Applied-field test for a charged oxidant

Problem

An oxidant of charge q crosses a silica layer of thickness L and is consumed at the silicon beneath it. A voltage V is held across the layer. Derive the steady flux as a function of V, and show how the response of the growth rate to V decides whether the oxidant is charged. Evaluate the effect of an opposing bias of 1 V at 900 °C on a singly charged negative ion.

1. Conventions and premises

The oxide is a planar slab. The coordinate x runs from the entry face at x = 0, where the oxidant arrives from the gas, to the silicon at x = L. A prime denotes d/dx. C(x) is the number of oxidant particles per unit volume, and J is their number flux, counted positive toward the silicon. The charge q carries its sign, e > 0 is the elementary charge, k is Boltzmann's constant, and T is the absolute temperature, which is uniform.

The electrostatic potential φ is set to zero at the silicon face. The voltage

V = φ(0) − φ(L)

is the potential of the entry face relative to the silicon. It is the whole potential drop across the oxide.

The premises are as follows.

P1. A single species carries the oxidant. Inside the oxide it keeps its charge and is neither created nor consumed.

P2. The species is dilute and forms an ideal solution. Its electrochemical potential per particle is μ = μ° + kT ln(C/C°) + qφ, where μ° and C° are constants.

P3. The mean velocity of the particles relative to the oxide is b times the force −μ′. The mobility b is independent of position, concentration and field. The oxide is at rest in the coordinate x.

P4. The oxide has a constant permittivity ε and holds no charge other than that of the oxidant. The space charge of the oxidant is omitted from Poisson's equation; Section 7 bounds the effect of this omission. An external circuit holds V fixed and returns the charge that the ions carry across.

P5. The entry concentration is fixed: C(0) = C₀ > 0, with C₀ independent of V and L.

P6. The silicon is a perfect sink: C(L) = 0.

P7. Transport is quasi-steady: at each thickness the concentration profile is the steady profile for a slab of that thickness.

2. The local flux law

The flux is the concentration times the mean velocity, so P3 gives J = −bCμ′. Differentiating the electrochemical potential of P2 gives μ′ = kT C′/C + qφ′. Therefore

J = −bkT C′ − bqCφ′.

The first term has the form of Fick's law and identifies the diffusion coefficient as D = bkT, which is the Einstein relation. Define the potential energy of a particle in units of kT,

w(x) = qφ(x)/kT.

The flux law then becomes the Nernst–Planck equation,

J = −D(C′ + Cw′).  (1)

By P1 the particles are conserved, so ∂C/∂t = −∂J/∂x, where t is time. By P7 the left side is zero. Hence J has the same value at every x, and equation (1) is a first-order linear equation for C with one unknown constant, J. The two boundary conditions P5 and P6 fix this constant and the constant of integration.

3. Integration across the oxide

The product rule gives

[C exp(w)]′ = (C′ + Cw′) exp(w),

so exp(w) is an integrating factor. Multiplying equation (1) by it gives

J exp(w) = −D [C exp(w)]′.

Integrate from a point x to the silicon. J and D are constants and come outside the integral, and the boundary term at L vanishes by P6:

J ∫ exp[w(x′)] dx′ (from x to L) = D C(x) exp[w(x)].  (2)

Here x′ is the variable of integration. Now put x = 0, use P5, and divide by exp[w(0)]:

J = D C₀ / ∫ exp[w(x) − w(0)] dx (from 0 to L).  (3)

P4 has not been used so far, so equations (2) and (3) hold for any shape of the potential.

By P4, Poisson's equation reduces to φ″ = 0. With φ(0) = V and φ(L) = 0 its solution is φ = V(1 − x/L), and the field E = −φ′ = V/L is uniform. Thus

w(x) = u(1 − x/L), with u = qV/kT.  (4)

The number u is the potential energy, in units of kT, that a particle loses in crossing from the entry face to the silicon. The drift velocity is v = bqE = Du/L. A bias with u > 0 drives the particles toward the silicon and is called aiding. A bias with u < 0 drives them back and is called opposing. For a negative ion, a positive entry face is therefore an opposing bias.

From equation (4), w(x) − w(0) = −ux/L. With the substitution y = x/L, the integral in equation (3) becomes, for u ≠ 0,

L ∫ exp(−uy) dy (from 0 to 1) = L [1 − exp(−u)]/u.

For u = 0 the integrand is 1 and the integral equals L. Substitution in equation (3) gives the flux:

J = (D C₀/L) u/[1 − exp(−u)].  (5)

Write this as J = J₀ g(u), where

J₀ = D C₀/L, g(u) = u/[1 − exp(−u)], g(0) = 1.

J₀ is the flux at zero voltage, and the factor g contains the whole effect of the field.

4. The concentration profile and a check

With the potential (4), the integral in equation (2) equals (L/u){exp[w(x)] − 1}. Dividing equation (2) by D exp[w(x)] gives

C(x) = (JL/Du){1 − exp[−w(x)]}.

Inserting the flux (5) gives

C(x) = C₀ {1 − exp[−u(1 − x/L)]}/[1 − exp(−u)].  (6)

This equals C₀ at x = 0 and zero at x = L, as required. As u → 0 it tends to the straight line C₀(1 − x/L).

To check the result, form the two parts of the flux from equation (6). The diffusion part is

−DC′ = J₀ g(u) exp[−u(1 − x/L)],

and the drift part is

vC = J₀ g(u) {1 − exp[−u(1 − x/L)]}.

The terms that depend on x cancel in the sum, which is J₀ g(u) at every point, in agreement with equation (5).

5. Properties of the field factor

(a) Sign and monotonicity. Section 3 showed that

1/g(u) = ∫ exp(−uy) dy (from 0 to 1).

The integrand is positive, so g > 0: a finite opposing bias reduces the flux but does not reverse it. For each y > 0 the integrand falls as u rises. Hence 1/g is strictly decreasing and g is strictly increasing. Since g(0) = 1, it follows that g > 1 for an aiding bias and g < 1 for an opposing bias.

(b) Weak bias. Expanding the integrand and integrating term by term gives 1/g = 1 − u/2 + u²/6 − …. The reciprocal of this series is

g(u) = 1 + u/2 + u²/12 + ….

The leading fractional change of the flux is qV/2kT, which changes sign with the voltage.

(c) Reversal of the bias. Replacing u by −u gives

g(−u) = u/[exp(u) − 1] = exp(−u) g(u).

Two identities follow:

g(u)/g(−u) = exp(u),  (7)

g(u) − g(−u) = g(u)[1 − exp(−u)] = u.  (8)

(d) Strong aiding bias. As u → +∞, exp(−u) → 0 and g(u)/u → 1. The flux approaches J₀u = C₀v, the entry concentration times the drift velocity.

(e) Strong opposing bias. For u < 0 the factor can be written

g(u) = |u| exp(−|u|)/[1 − exp(−|u|)].

As u → −∞ the denominator tends to 1, and the flux approaches J₀|u| exp(−|u|). The exponential is the Boltzmann factor for the energy |qV| that a particle gains in reaching the silicon.

6. Growth rate and the test

Let each particle that reaches the silicon be incorporated in new oxide, and let N be the constant number of oxidant particles consumed per unit volume of oxide formed. Counting particles per unit area gives N dL/dt = J. With equation (5),

L dL/dt = D C₀ g(u)/N.

At fixed voltage u does not depend on L, and by P5 neither does C₀. The right side is therefore constant. Integration from the thickness L₀ at t = 0 gives

L² = L₀² + Bt, with B(V) = (2D C₀/N) g(qV/kT).  (9)

A constant voltage thus preserves the parabolic growth law and multiplies its rate constant by g. Compare two layers at the same temperature and entry concentration, one at voltage V and one at zero voltage. The quantities D, C₀ and N cancel:

B(V)/B(0) = g(qV/kT).  (10)

The same ratio holds for the growth rates dL/dt at equal thickness.

For a neutral oxidant q = 0, so u = 0 at every voltage and the ratio (10) is 1. There is no drift enhancement and no retardation. Conversely, g is strictly increasing and so takes the value 1 at u = 0 and nowhere else. A ratio of 1 at a nonzero voltage therefore implies q = 0.

If the ratio differs from 1, property (a) gives the sign of the charge. Growth that is slowed by a positive entry face indicates a negative oxidant, and growth that is accelerated by it indicates a positive oxidant. The magnitude follows from reversing the bias. Equations (7) and (9) give B(V)/B(−V) = exp(qV/kT), so that

q = (kT/V) ln[B(V)/B(−V)].  (11)

These inferences hold under P1 to P7. In particular, they use the premises that one species carries the flux and that the voltage changes neither C₀ nor D.

7. A bound on the effect of space charge

For q ≠ 0, restore the charge density qC of the ions while keeping the same V and the other premises. Poisson's equation, φ″ = −qC/ε, becomes

w″ = −q²C/(εkT).

First, C cannot exceed C₀. If it did, it would have a positive maximum inside the slab, where C′ = 0 and C″ ≤ 0. But differentiating equation (1) at constant J gives C″ + w′C′ + w″C = 0, so at that point C″ = q²C²/(εkT) > 0. This is a contradiction. Hence 0 ≤ C ≤ C₀.

Next write w = u(1 − x/L) + δ(x), where δ vanishes at both faces and δ″ = w″ ≤ 0. A concave function that vanishes at both ends of an interval is non-negative between them, so δ ≥ 0. Compare δ with the parabola

p(x) = q²C₀ x(L − x)/(2εkT).

The difference p − δ also vanishes at both faces, and its second derivative is −q²(C₀ − C)/(εkT) ≤ 0. By the same argument δ ≤ p. The parabola has its maximum at x = L/2, so

0 ≤ δ ≤ η, with η = q²C₀L²/(8εkT).  (12)

In equation (3), δ multiplies the integrand by a factor between 1 and exp(η). The flux with space charge therefore lies between exp(−η) times the value (5) and that value itself. This holds at zero voltage too, so space charge changes the ratio of growth rates at equal thickness by a factor between exp(−η) and exp(η).

8. Numerical illustration

Take a model oxidant O₂⁻ with the assumed charge number q/e = −1. The other assumed parameters of the model are D = 10⁻⁸ cm²/s, C₀ = 10¹⁵ cm⁻³, L = 50 nm, N = 2 × 10²² cm⁻³ and a relative permittivity of 4. The results below belong to this model.

At 900 °C the absolute temperature is T = 1173.15 K, and kT/e = 0.1011 V. The ion is negative, so the opposing bias makes the entry face positive relative to the silicon: V = +1 V. Then

u = −eV/kT = −9.892,

g(u) = |u|/[exp(|u|) − 1] = 5.00 × 10⁻⁴.

At zero voltage the flux is J₀ = D C₀/L = 2.00 × 10¹² cm⁻² s⁻¹. The growth rate is J₀/N = 0.00100 nm/s, and the parabolic constant is B(0) = 0.100 nm²/s.

Under the opposing bias, equation (5) gives J = 1.00 × 10⁹ cm⁻² s⁻¹. The growth rate is J/N = 5.00 × 10⁻⁷ nm/s, and equation (9) gives B(V) = 5.00 × 10⁻⁵ nm²/s.

Reversing the bias gives, by equation (8), g(−u) = g(u) + |u| = 9.892. The ratio B(V)/B(−V) is then 5.06 × 10⁻⁵. Its natural logarithm is −9.892, and equation (11) returns q = −e.

Equation (12) gives η = 0.0140 at this thickness. With the space charge of the ions included, the ratio of the biased to the unbiased growth rate therefore lies between 4.93 × 10⁻⁴ and 5.07 × 10⁻⁴.

In the uniform field, the opposing bias of 1 V reduces the growth rate to 5.00 × 10⁻⁴ of its value at zero voltage, that is, by a factor of 2000. A neutral oxidant under the same voltage has u = 0, and its growth rate is unchanged.

Compared with a neutral oxidant, whose ratio B(V)/B(0) is 1 at every voltage, a singly charged ion responds strongly, as the plot of this ratio against V shows for a uniform field at 900 °C. The curves for q = −e and q = +e are mirror images that cross at V = 0, each falling almost exponentially under a strong opposing bias but rising only linearly under a strong aiding bias. At V = +1 V the ratio is 5.00 × 10⁻⁴ for the negative ion and 9.892 for the positive ion, so the direction of the change gives the sign of the charge.

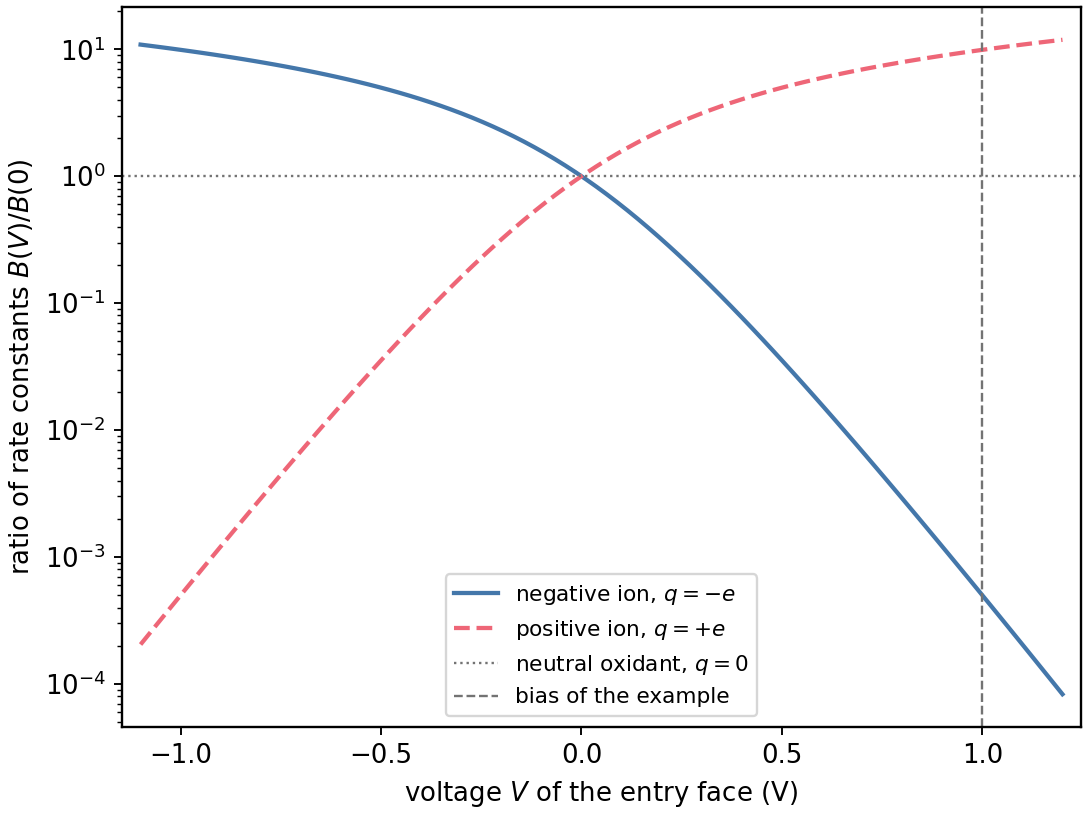

